# Transition density of a 2:1 multiplexer: limits and scaling

The transition density $D(x)$ of a logic signal is its expected number of transitions per unit time, rising and falling edges counted together. The signal probability $p_x$ is the probability that $x=1$. This text derives the transition density at the output of a 2:1 multiplexer, then its limits, its crossovers and the switching power that follows.

## The propagation rule

Let $y$ be a Boolean function with zero delay. Its inputs $x_i$ are mutually independent stationary processes in continuous time with finite densities. The Boolean difference

$$\frac{\partial y}{\partial x_i}=y(x_i=1)\oplus y(x_i=0)$$

equals 1 when a change of $x_i$ alone changes $y$. It is a function of the other inputs.

**No coincidences.** Around a fixed instant, a window of width $\epsilon$ holds $D(x_j)\,\epsilon$ expected transitions of $x_j$. This tends to zero with $\epsilon$. The transition times of $x_i$ are independent of $x_j$, so the two inputs switch together with probability zero.

**Counting.** In a time $T$, input $x_i$ makes $D(x_i)T$ expected transitions. Each one toggles $y$ if the Boolean difference is 1 at that instant. By independence and stationarity this has probability $P(\partial y/\partial x_i=1)$. Summing over the inputs and dividing by $T$ gives

$$D(y)=\sum_i P\!\left(\frac{\partial y}{\partial x_i}=1\right)D(x_i).$$

## The multiplexer

The output is $y=\bar s\,a+s\,b$, so $s=0$ selects $a$. The Boolean differences are

$$\frac{\partial y}{\partial a}=\bar s,\qquad \frac{\partial y}{\partial b}=s,\qquad \frac{\partial y}{\partial s}=a\oplus b.$$

With $\chi=P(a\oplus b=1)=p_a+p_b-2p_ap_b$, the rule becomes

$$D_y=\underbrace{(1-p_s)D_a+p_sD_b}_{D_{\rm data}}+\chi D_s .$$

## Dimensional analysis

The probabilities are pure numbers and the zero-delay module has no time constant of its own. The three input densities therefore carry all the dimensions, and

$$\frac{D_y}{D_a}=(1-p_s)+p_s\frac{D_b}{D_a}+\chi\frac{D_s}{D_a}.$$

Multiplying all input densities by one factor multiplies $D_y$ by the same factor. The weight of the select line is measured by one dimensionless group:

$$\rho=\frac{\chi D_s}{D_{\rm data}},\qquad D_y=D_{\rm data}(1+\rho).$$

## Regimes of the densities

$D_y$ is linear in each density, so each expansion ends after its first correction. A crossover is the point where the term containing the varied density equals the sum of the other terms, with all other parameters fixed.

| Varied | Small: limit + correction | Large: limit × correction | Crossover |
|---|---|---|---|
| $D_s$ | $D_{\rm data}+\chi D_s$ | $\chi D_s\,(1+1/\rho)$ | $D_s^*=D_{\rm data}/\chi$ |
| $D_a$ | $(p_sD_b+\chi D_s)+(1-p_s)D_a$ | $(1-p_s)D_a\,(1+D_a^*/D_a)$ | $D_a^*=(p_sD_b+\chi D_s)/(1-p_s)$ |
| $D_b$ | $((1-p_s)D_a+\chi D_s)+p_sD_b$ | $p_sD_b\,(1+D_b^*/D_b)$ | $D_b^*=((1-p_s)D_a+\chi D_s)/p_s$ |

The large-$D_s$ regime requires $\chi>0$, and the large regimes of $D_a$ and $D_b$ require $0<p_s<1$.

## Regimes of the probabilities

Density and probability can be varied separately: short pulses at a fixed repetition rate have a fixed $D$ and a small $p$.

**Select probability.** Near the two ends of its range,

$$D_y=(D_a+\chi D_s)+p_s(D_b-D_a)=(D_b+\chi D_s)-(1-p_s)(D_b-D_a).$$

The first form shows the correction for small $p_s$, the second for $p_s$ near 1. The two data inputs contribute equally at $p_s^*=D_a/(D_a+D_b)$.

**Data probabilities.** These enter through $\chi$:

$$\chi=p_b+p_a(1-2p_b)=(1-p_b)-(1-p_a)(1-2p_b).$$

The first form starts from $p_a=0$, the second from $p_a=1$. At $p_b=1/2$ the correction vanishes and $\chi=1/2$ for every $p_a$. For $p_b<1/2$, the correction in the first form equals its limit at $p_a^*=p_b/(1-2p_b)$. This point lies in the range of a probability if $p_b\le 1/3$. Exchanging $a$ and $b$ gives the corresponding statements for $p_b$.

## Slow select and finite observation time

As $D_s\to0$ at fixed $p_s$, $D_y$ tends to the weighted mean $D_{\rm data}$. A finite window can give a different rate, because the select line may stay in one state throughout.

To find the time scale, assume that $s$ is a two-state Markov process with rate $\lambda$ for $0\to1$ and $\mu$ for $1\to0$. Then $p_s=\lambda/(\lambda+\mu)$, and a deviation from $p_s$ decays at the rate $\kappa=\lambda+\mu$. The density is

$$D_s=(1-p_s)\lambda+p_s\mu=2p_s(1-p_s)\kappa .$$

The covariance of $s$ at two times separated by $\tau$ is $p_s(1-p_s)e^{-\kappa|\tau|}$. Let $f$ be the fraction of the window $T$ with $s=1$. Averaging the covariance over both times gives

$$\operatorname{Var}f=p_s(1-p_s)\,g(u),\qquad g(u)=\frac{2(u-1+e^{-u})}{u^2},\qquad u=\kappa T.$$

For a given history of $s$, the expected rate of data-caused output transitions in the window is $(1-f)D_a+fD_b$. Its standard deviation over select histories is

$$\sigma_T=|D_b-D_a|\sqrt{p_s(1-p_s)\,g(u)} .$$

The two regimes of $g$, with their leading corrections, are

$$g=1-\frac u3+\dots\quad(u\ll1),\qquad g=\frac2u-\frac2{u^2}+\dots\quad(u\gg1).$$

The leading terms $1$ and $2/u$ meet at $u=2$, which sets the crossover window

$$T^*=\frac2\kappa=\frac{4p_s(1-p_s)}{D_s}.$$

The limits do not commute. For $D_s\to0$ at fixed $T$, the spread tends to $|D_b-D_a|\sqrt{p_s(1-p_s)}$. For $T\to\infty$ at fixed $D_s>0$, it tends to zero.

How long must the window be before the select history averages out? The plot shows the variance factor $g(u)$, which depends on $u=\kappa T$ alone, together with its leading terms for short and long windows. The full curve passes smoothly from one to the other and lies below both; at their meeting point $u=2$ it has fallen to 0.568.

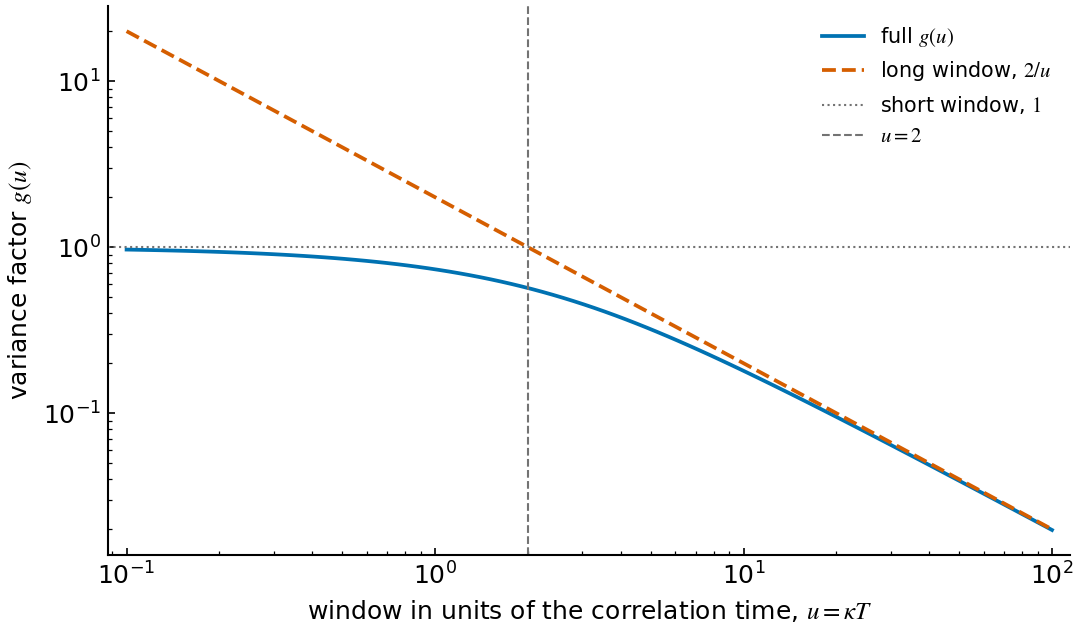

## Numbers for a rarely switching select line

Take a model multiplexer with these input statistics:

| Input | Density (ns⁻¹) | Probability of 1 |
|---|---|---|
| $a$ | 0.4 | 0.4 |
| $b$ | 0.1 | 0.3 |
| $s$ | 0.001 | 0.25 |

Then $\chi=$ 0.460, and the data contribute $D_{\rm data}=$ 0.3250 ns⁻¹. The select line adds $\chi D_s=$ 4.60 × 10⁻⁴ ns⁻¹, so $D_y=$ 0.3255 ns⁻¹ and $\rho=$ 0.00142.

The crossovers are:

- $D_s^*=$ 0.707 ns⁻¹
- $D_a^*=$ 0.0339 ns⁻¹
- $D_b^*=$ 1.20 ns⁻¹
- $p_s^*=$ 0.800
- $p_a^*=$ 0.750

There is no crossover in $p_b$, since $p_a$ lies between $1/3$ and $1/2$.

With the Markov select line, the spread depends on the window as follows:

| Window $T$ | $u=\kappa T$ | $g(u)$ | $\sigma_T$ (ns⁻¹) |
|---|---|---|---|
| 100 ns | 0.267 | 0.917 | 0.124 |
| $T^*=$ 750 ns | 2 | 0.568 | 0.0979 |
| 0.1 ms | 267 | 0.00747 | 0.0112 |

## From density to power

Let the output drive a constant capacitance $C$ between 0 and $V$, settling fully after each transition. A rising edge draws $CV^2$ from the supply and stores $CV^2/2$, so it dissipates $CV^2/2$. A falling edge dissipates the stored $CV^2/2$. The mean power dissipated in switching this load is therefore

$$P=\tfrac12CV^2D_y .$$

For an assumed load of 2 fF and a supply of 0.7 V, $P=$ 159 nW. While the select line stays at 0, the mean power is 196 nW; while it stays at 1, it is 49 nW.  For windows much longer than $T^*$, the spread due to the select history falls as $T^{-1/2}$, and $D_y$ gives the mean.